Dear colleague,

Take an InAlN/GaN transistor with a barrier of thickness $d=10$~nm and a gate of length $L_g=0.1$~$\mu$m, and suppose that its low-frequency noise comes from electrons tunnelling between the channel and traps in the barrier. How does the gate-referred noise respond if you (a) halve the gate length, (b) warm the device, (c) thin the barrier, (d) put an oxide under the gate, or (e) lower the energy barrier through which the electrons tunnel? I derive the spectrum first, then predict each response by reasoning, and then calculate it. The answer to (e) changes sign with frequency.

\section*{Premises}

The depth $x$ runs from the channel at $x=0$ to the gate at $x=d$. The gate has width $W$ and area $A=WL_g$, the barrier has permittivity $\varepsilon$, and $q>0$ is the elementary charge. I write $\omega=2\pi f$ and use one-sided spectra, whose integral over $f>0$ is the variance. The model has three premises.

\begin{enumerate}
\item The channel is a uniform two-dimensional electron gas of sheet density $n_s$, in equilibrium at temperature $T$; the drain voltage is small enough to leave it so. The electrostatics is one-dimensional, with each trapped charge spread over the area $A$.
\item The traps have a density $N_t$ per volume and energy that is uniform in depth and in energy. Each is empty or holds one electron, the two states have equal degeneracy, and different traps switch independently.
\item The traps exchange electrons with the channel, and not with the gate, by elastic tunnelling with mass $m$. The barrier is rectangular, and its height $B$ is taken to be the same for all trap energies.
\end{enumerate}

A channel wave function decays into this barrier as $\exp(-x\sqrt{2mB}/\hbar)$. The tunnelling rate $1/\tau$ is proportional to its square, so that
\begin{equation}
\tau(x)=\tau_0\,e^{x/\lambda},\qquad \lambda=\frac{\hbar}{2\sqrt{2mB}} .
\label{eq:tau}
\end{equation}
I treat the prefactor $\tau_0$ as a constant, independent of trap energy, temperature and $B$.

\section*{The noise of one trap}

Let $p(E)$ be the Fermi function of the channel at the trap energy $E$. An empty trap fills at the rate $p/\tau$ and a full one empties at the rate $(1-p)/\tau$. The two rates add to $1/\tau$, so the mean occupation relaxes to $p$ with the time constant $\tau$. An occupation that is either 0 or 1 has the variance $p(1-p)$, and its autocovariance is therefore $p(1-p)e^{-|t|/\tau}$. The Wiener--Khinchin theorem gives its spectrum,
\begin{equation}
s(f)=4\int_0^\infty p(1-p)\,e^{-t/\tau}\cos\omega t\,dt
=p(1-p)\,\frac{4\tau}{1+\omega^2\tau^2}.
\label{eq:lorentz}
\end{equation}

To turn occupation into voltage, put $N$ trapped electrons at depth $x$. By Gauss's law they add a field of magnitude $qN/(\varepsilon A)$ between $x$ and the gate, while the channel electrons add $qn_s/\varepsilon$ across the whole barrier. The gate voltage is then
\begin{equation}
V_G=V_0+\phi(n_s)+\frac{q n_s d}{\varepsilon}+\frac{qN(d-x)}{\varepsilon A}.
\label{eq:control}
\end{equation}
Here $q\phi(n_s)$ is the height of the Fermi level above the channel band edge at the interface, and the constant $V_0$ collects the band offsets and the fixed polarisation charge. The gate-referred signal of one captured electron is the rise in $V_G$ that would restore $n_s$:
\begin{equation}
\delta V(x)=\frac{q(d-x)}{\varepsilon A}=\frac{q}{AC}\left(1-\frac{x}{d}\right),\qquad C=\frac{\varepsilon}{d}.
\label{eq:step}
\end{equation}
Both $V_0$ and $\phi$ have dropped out. The capacitance per area $C$ is thus that of the barrier, and the distance $d-x$ from the trap to the gate acts as a lever arm.

\section*{The sum over traps}

The spectra of independent traps add. There are $AN_t\,dx\,dE$ traps in an element of depth and energy, and each contributes $\delta V^2 s(f)$. Since $p(1-p)=-kT\,dp/dE$, the energy integral of $p(1-p)$ is $kT$, and
\begin{equation}
S_V(f)=\frac{q^2kTN_t}{\varepsilon^2A}\int_0^d (d-x)^2\,\frac{4\tau(x)}{1+\omega^2\tau(x)^2}\,dx .
\label{eq:integral}
\end{equation}
Define the depth at which $\omega\tau=1$,
\begin{equation}
x_f=\lambda\ln\frac{1}{2\pi f\tau_0},
\label{eq:xf}
\end{equation}
and substitute $u=(x-x_f)/\lambda$, so that $\omega\tau=e^u$. The last factor of the integrand becomes $2/(\omega\cosh u)$, a peak centred on $x_f$ with a width of order $\lambda$. Choosing a frequency therefore selects a thin layer of traps, and a lower frequency selects a deeper layer.

I restrict the frequency so that $x_f$ and $d-x_f$ are both many times $\lambda$, and extend the integral over $u$ to the whole real line. In $(d-x)^2=(d-x_f-\lambda u)^2$ the term odd in $u$ integrates to zero, and the other two need
\begin{equation}
\int_{-\infty}^{\infty}\frac{du}{\cosh u}=\pi,\qquad
\int_{-\infty}^{\infty}\frac{u^2\,du}{\cosh u}=\frac{\pi^3}{4}.
\end{equation}
The integral in \eqref{eq:integral} is then $\lambda D/f$, where
\begin{equation}
D=(d-x_f)^2+\frac{\pi^2\lambda^2}{4}
\label{eq:D}
\end{equation}
is the mean square lever arm of the selected layer. The result is
\begin{equation}
S_V=\frac{q^2kT\lambda N_t}{WL_gC^2f}\,G,\qquad
G=\frac{D}{d^2}=\left(1-\frac{x_f}{d}\right)^2+\left(\frac{\pi\lambda}{2d}\right)^2 .
\label{eq:result}
\end{equation}
For $x_f\ll d$ the factor $G$ tends to 1 and the spectrum is proportional to $1/f$. I call this limit the interface formula, because it gives every trap the lever arm of a trap at $x=0$. With $G$ retained, and $\partial x_f/\partial\ln f=-\lambda$, the local frequency exponent is
\begin{equation}
\gamma=-\frac{\partial\ln S_V}{\partial\ln f}=1-\frac{2\lambda(d-x_f)}{D}.
\label{eq:slope}
\end{equation}

\section*{The reference device}

Besides the given $d$ and $L_g$, I take $T=300$~K and assume the following round parameters: $W=50$~$\mu$m, $\varepsilon=10\,\varepsilon_0$, $m=0.3\,m_e$, $B=1$~eV, $\tau_0=0.1$~ns and $N_t=10^{19}$~cm$^{-3}$\,eV$^{-1}$. All numbers below belong to this model device and are not properties of InAlN or GaN. The parameters give $\lambda=0.178$~nm and $C=0.885$~$\mu$F/cm$^2$, and the spectrum is as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
$f$ & $x_f$ (nm) & $G$ & $S_V$ (V$^2$/Hz) & $\gamma$ \\
\hline
$1$ Hz & $3.78$ & $0.388$ & $1.17 \times 10^{-9}$ & $0.943$ \\
$100$ Hz & $2.95$ & $0.497$ & $1.50 \times 10^{-11}$ & $0.949$ \\
$10$ kHz & $2.13$ & $0.619$ & $1.87 \times 10^{-13}$ & $0.955$ \\
\hline
\end{tabular}
\end{center}

At these three frequencies the largest relative difference between \eqref{eq:result} and a numerical evaluation of \eqref{eq:integral} with its finite limits is $6.7 \times 10^{-6}$. The selected layer lies more than a fifth of the way to the gate at all three, so I keep $G$. If you fitted this spectrum with the interface formula, you would extract $GN_t$ in place of $N_t$, about half the true density at $100$~Hz.

\section*{Predictions by reasoning}

The product $fS_V$ is the voltage variance per unit of $\ln f$. Without the small second term of \eqref{eq:D}, which is below one per cent of $D$ at the three frequencies, it is a count times a squared step:
\begin{equation}
fS_V\simeq N_1\,\delta V(x_f)^2,\qquad N_1=AN_t\,kT\,\lambda .
\label{eq:picture}
\end{equation}
The count $N_1$ is the number of traps in an energy window $kT$ and a layer of thickness $\lambda$. In the reference device $N_1=230$, and the step at $100$~Hz is $2.55$~$\mu$V. For each change we need to ask what happens to the count and what happens to the step. I change one thing at a time, hold the other parameters fixed, and reset the gate voltage to keep $n_s$ the same.

\paragraph{(a) Gate length halved to $0.05$~$\mu$m.}
The count halves. Each electron is spread over half the area, so the step doubles and its square grows fourfold. The noise doubles at every frequency, although fewer traps take part.

\paragraph{(b) Temperature raised to $400$~K.}
The window of partly occupied traps widens in proportion to $T$. The time constants in \eqref{eq:tau} do not contain $T$, so the selected layer and the step stay the same. The noise rises by a third at every frequency.

\paragraph{(c) Barrier thinned to $8$~nm.}
The count and the depth $x_f$ do not depend on $d$. The gate moves closer to the selected layer, so the step shrinks and the noise falls. The same thickness is removed from the lever arm $d-x_f$ as from $d$, and it is a larger fraction of the shorter length. The fall must therefore be steeper than $C^{-2}$ suggests. At $100$~Hz the lever arm goes from $7.05$ to $5.05$~nm, which predicts a factor of $0.51$.

\paragraph{(d) Oxide inserted between barrier and gate.}
Assume a trap-free oxide of thickness $t_{\mathrm{ox}}=3$~nm and permittivity $\varepsilon_{\mathrm{ox}}=8\,\varepsilon_0$. The electric displacement due to a trapped electron is continuous across the boundary, so the oxide adds $qt_{\mathrm{ox}}/(\varepsilon_{\mathrm{ox}}A)$ to the step. In $C$, $D$ and $G$ we must therefore replace $d$ by
\begin{equation}
d_{\mathrm{eff}}=d+\frac{\varepsilon}{\varepsilon_{\mathrm{ox}}}\,t_{\mathrm{ox}}=13.75\ \mathrm{nm}.
\end{equation}
The count is unchanged and the lever arm is longer. The noise rises although no trap has been added, by a predicted factor of $2.3$ at $100$~Hz.

\paragraph{(e) Barrier height lowered to an assumed $0.7$~eV.}
The length $\lambda$ grows by $19.5$\%, and two effects compete. The count grows in proportion to $\lambda$. But $x_f$ also grows in proportion to $\lambda$, which moves the selected layer towards the gate and reduces the step. To first order,
\begin{equation}
\frac{\Delta S_V}{S_V}\simeq\left(1-\frac{2x_f}{d-x_f}\right)\frac{\Delta\lambda}{\lambda}
=\frac{d-3x_f}{d-x_f}\,\frac{\Delta\lambda}{\lambda}.
\label{eq:compete}
\end{equation}
The count wins for $x_f<d/3$ and the step wins for $x_f>d/3$. In the reference device $x_f$ exceeds $d/3$ at $1$~Hz and falls short of it at $10$~kHz. I therefore predict a fall of roughly $4$\% at the lower frequency and a rise of roughly $9$\% at the higher one.

\section*{The calculation}

Let primes mark the changed device. Equation \eqref{eq:result} gives
\begin{equation}
\frac{S_V'}{S_V}=\frac{A}{A'}\,\frac{T'}{T}\,\frac{\lambda'}{\lambda}\,\frac{D'}{D},
\label{eq:ratio}
\end{equation}
where $D'$ is evaluated with the new thickness and the new $\lambda$. The interface formula has $(d'/d)^2$ in place of $D'/D$. In case (d), $d'=d_{\mathrm{eff}}$. The table lists $S_V'/S_V$ from the interface formula and, at the three frequencies, from \eqref{eq:ratio}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Interface formula & $1$ Hz & $100$ Hz & $10$ kHz \\
\hline
(a) shorter gate & $2.00$ & $2.00$ & $2.00$ & $2.00$ \\
(b) warmer device & $1.33$ & $1.33$ & $1.33$ & $1.33$ \\
(c) thinner barrier & $0.64$ & $0.46$ & $0.51$ & $0.56$ \\
(d) added oxide & $1.89$ & $2.56$ & $2.35$ & $2.18$ \\
(e) lower $B$ & $1.20$ & $0.93$ & $1.01$ & $1.07$ \\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. Changes (a) and (b) multiply the spectrum by a constant. Changes (c) and (d) act more strongly than the interface formula says, and most strongly at the lowest frequency, where the lever arm is shortest. For a small change of thickness,
\begin{equation}
\frac{\partial\ln S_V}{\partial\ln d}=\frac{2d(d-x_f)}{D},
\end{equation}
which is $2.83$ at $100$~Hz, against 2 for the interface formula.

For a small change of barrier height, differentiate $\lambda D$ with $x_f\propto\lambda\propto B^{-1/2}$:
\begin{equation}
\frac{\partial\ln S_V}{\partial\ln B}=-\frac{(d-x_f)(d-3x_f)+\tfrac{3}{4}\pi^2\lambda^2}{2D}.
\label{eq:sensB}
\end{equation}
This equals $+0.10$ at $1$~Hz, $-0.083$ at $100$~Hz and $-0.23$ at $10$~kHz, against $-1/2$ for the interface formula. The response to the tunnelling mass is the same, since $m$ and $B$ enter through their product. The numerator of \eqref{eq:sensB} is quadratic in $x_f$. One root lies within $\lambda$ of the gate, outside the range allowed above, and the other is
\begin{equation}
x_*=\frac{2d-\sqrt{d^2-\tfrac{9}{4}\pi^2\lambda^2}}{3}=3.35\ \mathrm{nm},
\end{equation}
within one per cent of the $d/3$ found by reasoning. By \eqref{eq:xf} this depth is selected at $f_*=e^{-x_*/\lambda}/(2\pi\tau_0)=11$~Hz, where the noise is stationary with respect to $B$. At the lowered barrier height the corresponding frequency is $230$~Hz. The spectra before and after change (e) cross between the two, at $57$~Hz, where $\lambda'D'=\lambda D$. Below this crossing the interface formula gives the wrong sign for the response.

The ratio $S_V'/S_V$ climbs with frequency and passes through 1 at 57 Hz, while the interface formula stays at 1.20. The figure shows this for $B$ lowered from 1 to 0.7 eV, with $d=10$ nm and the other parameters of the reference device held fixed. The first-order prediction \eqref{eq:compete} follows the same trend but crosses 1 at a lower frequency, close to $f_*$.

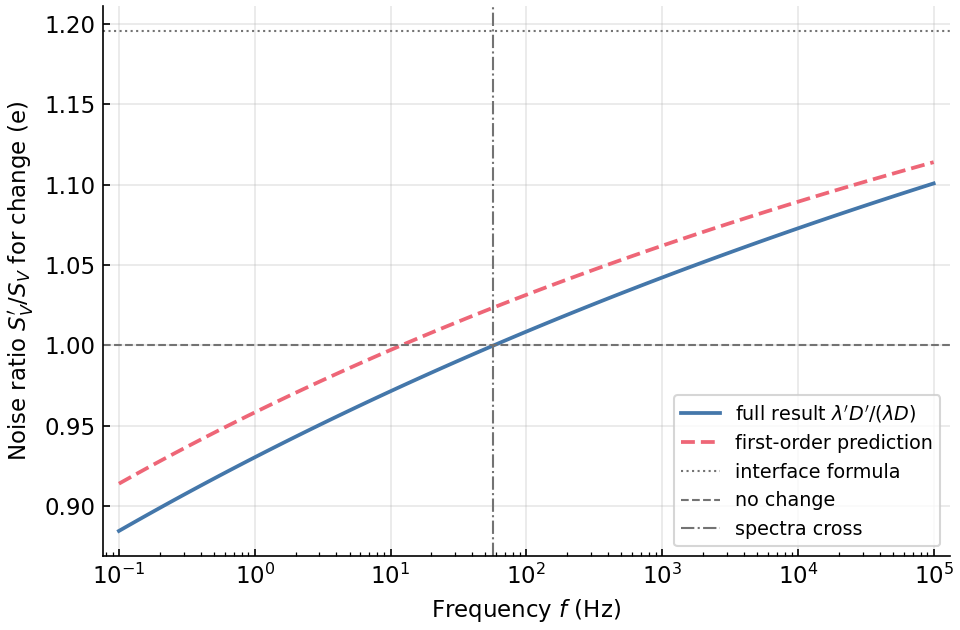

\section*{What you would see in the drain current}

Assume a constant mobility, so that at fixed drain voltage the current $I$ is proportional to $n_s$. Differentiating \eqref{eq:control} gives the gate-to-channel capacitance per area,
\begin{equation}
C_g=q\,\frac{dn_s}{dV_G}=\frac{\varepsilon}{d+d_c},\qquad d_c=\frac{\varepsilon}{q}\,\frac{d\phi}{dn_s}.
\end{equation}
At fixed gate voltage one captured electron changes $n_s$ by $-C_g\,\delta V/q$. The relative current noise is therefore
\begin{equation}
\frac{S_I}{I^2}=\left(\frac{C_g}{qn_s}\right)^2S_V=\frac{kT\lambda N_t}{An_s^2f}\,\frac{D}{(d+d_c)^2}.
\label{eq:current}
\end{equation}
I assume that $d_c$ has the same value before and after each of the five changes, and in particular that it is independent of $T$ and $B$. Changes (a), (b) and (e) then leave $C_g$ alone, so their ratios in the table apply to $S_I/I^2$ as well. For (c) and (d) the ratios acquire the factor $(d+d_c)^2/(d'+d_c)^2$, which opposes the change in $D$. With an assumed $d_c=2$~nm, at $100$~Hz, the thinner barrier multiplies the relative current noise by $0.74$ where it multiplied $S_V$ by $0.51$, and the oxide multiplies it by $1.36$ where it multiplied $S_V$ by $2.35$. Both responses thus keep their sign in the drain current and are smaller there than when referred to the gate.